# Cell-size convergence of electron and proton removal energies

Enlarging a periodic cell is often expected to bring the energy of removing a charge to its vacuum-referenced value. It does not. We calculated the work of removing an electron from a neutral solute and a proton from hydronium, in separate cells of equal edge $L$, using a solvent of frozen, spherical charge clouds. As $L$ grows, each work settles towards a dotted line in Fig. 1a, not towards zero. The height of that line is the error that remains in an infinite cell. It is set by the solvent's mean potential $\bar\phi$, which the periodic calculation discards; its size here follows from the chosen cloud widths.

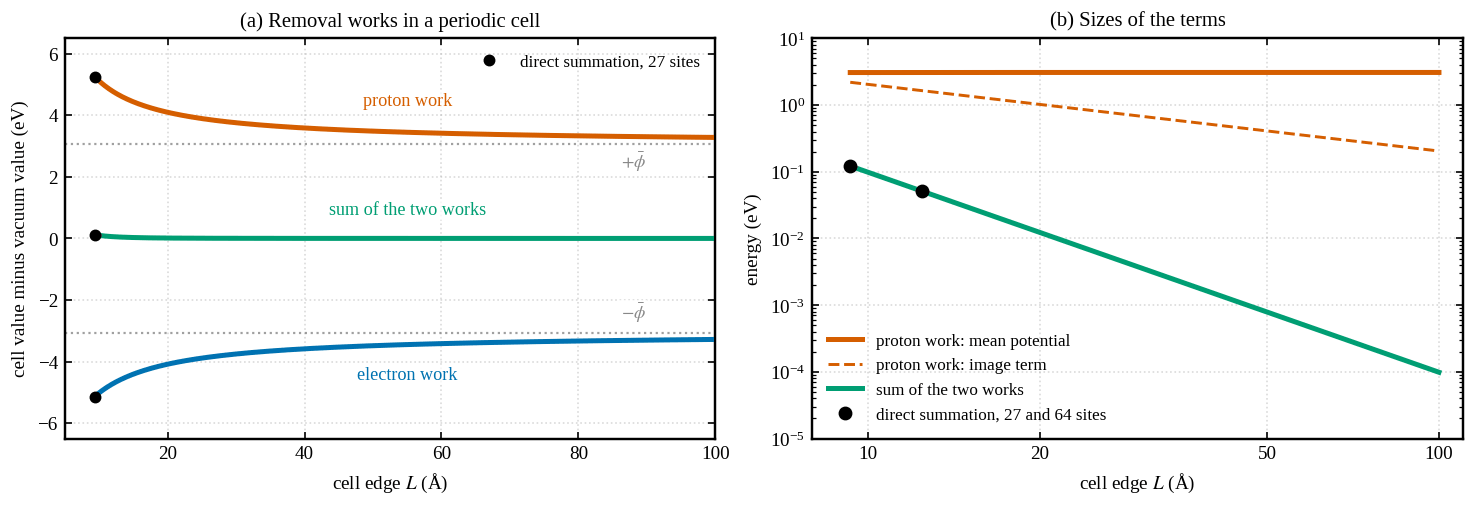

**Figure 1. Finite-cell errors in removal works.** (a) Deviation of each work, and of their sum, from the vacuum-referenced value. Dotted lines: $\pm\bar\phi$, the bulk mean potential relative to vacuum, times the elementary charge. (b) Magnitudes of the two contributions to the proton deviation, and of the deviation of the sum, on logarithmic axes. Lines: analytic expressions; circles: direct summation of the Gaussian charges. Solvent density is fixed.

The sum behaves differently because $\bar\phi$ and the interaction with periodic images enter the two works with opposite signs. The slopes in Fig. 1b identify what is left. Between 10 and 100 Å the image term (dashed) falls by one decade, the sum (green) by three. The remainder therefore scales as $1/L^3$, as expected for a fixed difference in the contents of the two cells diluted over their volume. The gain is large: the image term is still about 0.2 eV at 100 Å and, falling as $1/L$, would need about 200 Å to reach the error that the sum already has at 10 Å. That is 8000 times the volume, with the offset still uncorrected. For a charged reduced species, an image term would survive in the sum; mobile water would screen it but add further volume-dependent terms.